# Normal-to-local bifurcation of a stretching polyad: response to mass, angle, anharmonicity and detuning

## Result

Two equivalent bond oscillators have actions $I_1,I_2$ (in units of $\hbar$) and phases $\psi_1,\psi_2$. Their classical energy, written as a wavenumber, is taken to be

$$E=\omega(I_1+I_2)+x(I_1^2+I_2^2)+2\lambda\sqrt{I_1I_2}\cos\phi,\qquad \phi=\psi_1-\psi_2,\tag{1}$$

with anharmonicity $x<0$ and coupling $\lambda\neq0$. Quantum numbers enter through $I_i=n_i+\tfrac12$, and $N=n_1+n_2$ is the polyad number. With $J=(I_1+I_2)/2=(N+1)/2$ and $J_z=(I_1-I_2)/2$, motion within a polyad is governed by

$$H=2xJ_z^2+2\lambda\sqrt{J^2-J_z^2}\,\cos\phi.\tag{2}$$

Setting $J_x+iJ_y=\sqrt{J^2-J_z^2}\,e^{i\phi}$ places this motion on a sphere of radius $J$. The points $J_x=\pm J$ are the symmetric and antisymmetric normal modes, with harmonic wavenumbers $\omega\pm\lambda$.

**Bifurcation.** The higher-frequency mode is stable in every polyad. The lower-frequency mode turns unstable when $N+1$ exceeds $K=|\lambda/x|$, and two stable local-mode fixed points branch from it in a pitchfork:

$$J_x=\frac{\lambda}{2x},\qquad J_y=0,\qquad J_z^2=J^2-\left(\frac{\lambda}{2x}\right)^2.\tag{3}$$

The first polyad with local modes is $N_*=\lfloor K\rfloor$. Their action imbalance $z=|J_z|/J$ and their depth $B$ below the unstable mode are

$$z=\sqrt{1-\frac{K^2}{(N+1)^2}},\qquad B=\frac{|x|}{2}(N+1-K)^2.\tag{4}$$

**Symmetric triatomic.** Let two terminal atoms of mass $m_t$ be bound to a central atom of mass $m_c$ at a bond angle $\theta$. Each bond is a Morse oscillator with force constant $f$ and range parameter $a$, and the bond displacements interact through $f'r_1r_2$. Bending and rotation are omitted, and the coupling is kept to first order, with harmonic bond motion. Then

$$K=\frac{|\kappa|\sqrt{f\mu}}{\hbar a^2},\qquad \kappa=\frac{f'}{f}+w\cos\theta,\tag{5}$$

where $w=m_t/(m_t+m_c)$ and $\mu=wm_c$ is the reduced mass of a bond.

**Detuning.** If the bond wavenumbers become $\omega\pm\delta$ at fixed $x$ and $\lambda$, the number of fixed points rises from two to four when $N+1$ passes

$$K_\delta=K\left(1+|\delta/\lambda|^{2/3}\right)^{3/2}.\tag{6}$$

## Question

A model of the O₃ stretches has three atoms of mass 16 amu and the assumed parameters $f$ = 600 N/m, $f'$ = 200 N/m, $a$ = 25 nm⁻¹ and $\theta$ = 120°. All numbers below belong to this model, not to the real molecule. It has $\omega$ = 1128 cm⁻¹, $x$ = −13.2 cm⁻¹, $\lambda$ = 47.0 cm⁻¹ and $K$ = 3.57. Since $\lambda>0$, the antisymmetric stretch is the mode that bifurcates.

In which direction, and how far, does the threshold move under each of these changes, the other parameters staying fixed?

- (a) All three masses become 18 amu.
- (b) The central mass becomes 18 amu.
- (c) Both terminal masses become 18 amu.
- (d) The bond angle opens by 2°.
- (e) The range parameter $a$ grows by 10 %.
- (f) The bonds are detuned by $\delta$ = 5 cm⁻¹.

For (a) to (e), what happens to the local modes of the polyad $N$ = 5?

## Prediction by reasoning

The threshold is the ratio of the coupling, which shares action between the bonds, to the anharmonicity, which detunes bonds of unequal action. The coupling factor $\kappa$ has a positive potential part, 0.333, and a negative kinetic part, −0.250. Their sum is 0.0833, so a relative change of the kinetic part produces a larger relative change of $\kappa$.

Since $d\ln\mu=w\,d\ln m_c+(1-w)\,d\ln m_t$ and $dw=w(1-w)(d\ln m_t-d\ln m_c)$, differentiation of (5) at equal masses, $w=\tfrac12$, gives

$$d\ln K=\left(\frac14-\frac{\cos\theta}{4\kappa}\right)d\ln m_c+\left(\frac14+\frac{\cos\theta}{4\kappa}\right)d\ln m_t-\frac{\sin\theta}{2\kappa}\,d\theta-2\,d\ln a.\tag{7}$$

**(a) The threshold rises.** Scaling all masses leaves $\kappa$ unchanged. The coupling falls as $\mu^{-1/2}$, but $|x|$ falls faster, as $\mu^{-1}$, so $K\propto\mu^{1/2}$.

**(b) It rises further.** A heavier centre increases $\mu$ and also weakens the negative kinetic coupling, which increases $\kappa$. The two effects add, and the coefficient of $d\ln m_c$ is 1.75.

**(c) It falls.** Heavier ends increase $\mu$ but strengthen the kinetic coupling, which reduces $\kappa$. By (7) the second effect wins when $0<\kappa<-\cos\theta$, as it does in this model. The coefficient of $d\ln m_t$ is −1.25.

**(d) It falls.** Opening the angle makes $\cos\theta$ more negative and reduces $\kappa$ at fixed $x$. The coefficient of $d\theta$ is −5.20 per radian.

**(e) It falls.** At fixed $f$ the coupling is unchanged while $|x|\propto a^2$, so $K\propto a^{-2}$.

**(f) It rises for either sign of $\delta$.** Detuning lowers one local well and lifts the other, so more excitation is needed before both exist. The leading term of (6) is $\Delta\ln K\approx\tfrac32|\delta/\lambda|^{2/3}$, whose slope against $|\delta|$ diverges at zero detuning.

By (4), $z$ moves opposite to $K$. The depth $B$ falls in (a) and (b), where $|x|$ falls and $K$ rises, and it grows in (d) and (e). In (c) both $|x|$ and $K$ fall, and their competition has to be settled by calculation.

## Calculation

The estimate is (7) applied to the finite steps in $\ln m_c$, $\ln m_t$, $\theta$ and $\ln a$. The other columns follow from (4) and (5), with $z$ and $B$ taken at $N$ = 5.

| Change | Estimated $\Delta\ln K$ | Calculated $\Delta\ln K$ | $K$ | $N_*$ | $z$ | $B$ (cm⁻¹) |
|---|---|---|---|---|---|---|
| None | 0 | 0 | 3.57 | 3 | 0.804 | 38.9 |
| (a) All masses | 0.059 | 0.059 | 3.79 | 3 | 0.776 | 28.7 |
| (b) Central mass | 0.206 | 0.191 | 4.32 | 4 | 0.694 | 17.5 |
| (c) Terminal masses | -0.147 | -0.166 | 3.02 | 3 | 0.864 | 55.1 |
| (d) Angle | -0.181 | -0.198 | 2.93 | 2 | 0.873 | 62.1 |
| (e) Range parameter | -0.191 | -0.191 | 2.95 | 2 | 0.871 | 74.1 |

Every predicted sign holds. In (a) and (e) the two values of $\Delta\ln K$ coincide because $K$ follows a power law. Changes (b) and (c) share the same $\mu$, hence the same $\omega$ and $x$, yet shift the threshold in opposite directions. In (c) the lower threshold outweighs the smaller $|x|$, and the wells deepen. The onset of local modes comes one polyad later in (b) and one earlier in (d) and (e).

The threshold drops to zero when the terminal masses reach 32 amu, where the kinetic and potential parts of $\kappa$ cancel; beyond this point $\kappa<0$ and the symmetric stretch is the mode that bifurcates. The plot shows $K$ from (5) against the mass changed in (a), (b) and (c), with any remaining masses at 16 amu and $f$, $f'$, $a$ and $\theta$ fixed, so the three curves cross at the unchanged model. The polyad $N$ = 5 has local modes wherever a curve lies below the horizontal line at $N+1$, and in the range shown only a heavier centre removes them.

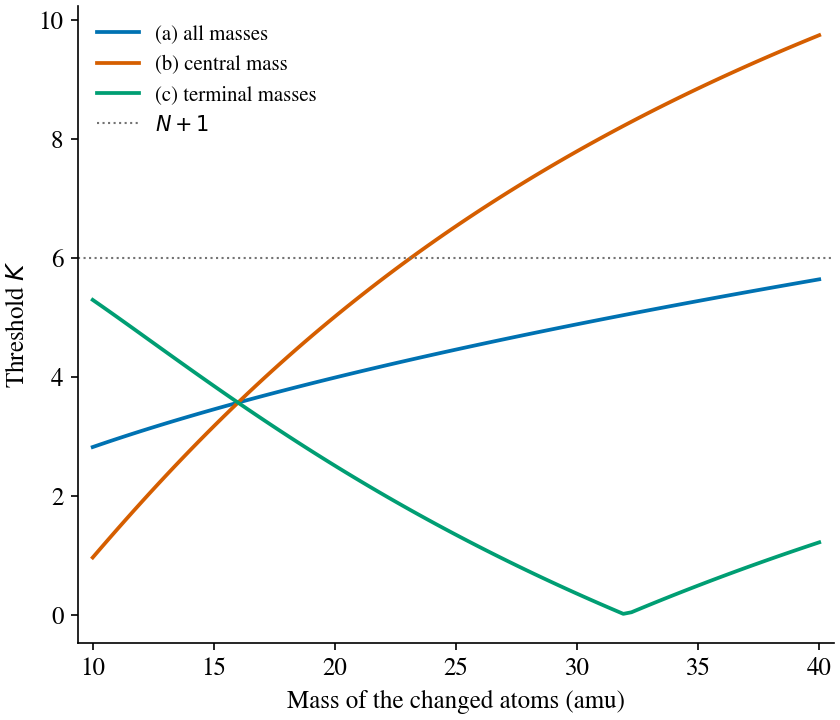

For (f), the leading term estimates $\Delta\ln K$ as 0.337. Equation (6) gives 0.304, or $K_\delta$ = 4.84. A detuning of 0.44 % of $\omega$ thus moves the threshold further than any of the other five changes.

## Proof

**Reduction.** The energy (1) depends on the phases through $\phi$ alone, so $I_1+I_2$ is conserved. Substituting $I_{1,2}=J\pm J_z$ gives $E=2\omega J+2xJ^2+H$, and the first two terms are constant within a polyad. The pair $(\phi,J_z)$ is canonical. With $\tau=2\pi ct$, Hamilton's equations $d\phi/d\tau=\partial H/\partial J_z$ and $dJ_z/d\tau=-\partial H/\partial\phi$ become

$$\frac{dJ_x}{d\tau}=-4xJ_yJ_z,\qquad \frac{dJ_y}{d\tau}=(4xJ_x-2\lambda)J_z,\qquad \frac{dJ_z}{d\tau}=2\lambda J_y.\tag{8}$$

A fixed point needs $J_y=0$ and either $J_z=0$, giving the normal modes, or $J_x=\lambda/2x$. The second choice yields the two points (3) when $J>K/2$, that is, when $N+1>K$. Dividing (3) by $J^2$ gives $z$.

**Stability.** Eliminating $J_z^2=J^2-J_x^2-J_y^2$ from (2) and completing the square gives

$$H=2xJ^2+\frac{\lambda^2}{2x}+2|x|\left[\left(J_x-\frac{\lambda}{2x}\right)^2+J_y^2\right].\tag{9}$$

The sphere projects onto a disc of radius $J$ in the $(J_x,J_y)$ plane, and $H$ grows with the distance from the point $P=(\lambda/2x,0)$. Because $x<0$, this point lies on the side of the lower mode, at distance $K/2$ from the centre.

Isolated extrema of a conserved energy are stable. The higher mode is the farthest point from $P$ and hence the maximum. For $J<K/2$ the lower mode is the nearest point and hence the minimum. For $J>K/2$, $P$ lies inside the disc, and the two points of the sphere that project onto it are the minima. The lower mode then lies above them by $2|x|(J-K/2)^2=B$. Linearising (8) about that mode gives

$$\frac{d^2J_z}{d\tau^2}=4\lambda^2\left(\frac{N+1}{K}-1\right)J_z,$$

which has a growing solution for $N+1>K$.

**Bond parameters.** For the potential $(f/2a^2)(1-e^{-ar})^2$, the Morse energy law is $\hbar\Omega I-\hbar^2a^2I^2/2\mu$ with $\Omega=\sqrt{f/\mu}$. Therefore

$$\omega=\frac{\Omega}{2\pi c},\qquad x=-\frac{\hbar a^2}{4\pi c\mu}.$$

The law holds for bound motion, $I<\omega/2|x|$, which every bond action in the tabulated polyads satisfies.

With Wilson's kinetic matrix taken at the equilibrium angle, the coupling energy is $f'r_1r_2+(\cos\theta/m_c)\,p_1p_2$. Insert $r_i=\sqrt{2\hbar I_i/\mu\Omega}\,\cos\psi_i$ and $p_i=-\sqrt{2\hbar I_i\mu\Omega}\,\sin\psi_i$, and average over the common phase at fixed $\phi$. Both $\cos\psi_1\cos\psi_2$ and $\sin\psi_1\sin\psi_2$ average to $\tfrac12\cos\phi$, leaving $\hbar\Omega\kappa\sqrt{I_1I_2}\cos\phi$. Comparison with (1) gives $\lambda=\omega\kappa/2$, and $|\lambda/x|$ is then (5).

**Detuning.** The added term $\delta(I_1-I_2)=2\delta J_z$ leaves the last equation of (8) unchanged, so fixed points still have $J_y=0$. With $J_x=J\cos\beta$ and $J_z=J\sin\beta$, the condition $dH/d\beta=0$ for $\delta\neq0$ reads

$$x(N+1)=\frac{\lambda}{\cos\beta}-\frac{\delta}{\sin\beta}.$$

In the two quadrants where the two contributions on the right have opposite signs, their sum runs monotonically through all real values, giving one fixed point each. Where both are positive there is no solution. Where both are negative, the magnitude of the sum diverges at each end of the quadrant and has a single minimum, $(|\lambda|^{2/3}+|\delta|^{2/3})^{3/2}$, at $|\tan\beta|^3=|\delta/\lambda|$. Two further fixed points exist when $|x|(N+1)$ exceeds this minimum, which proves (6).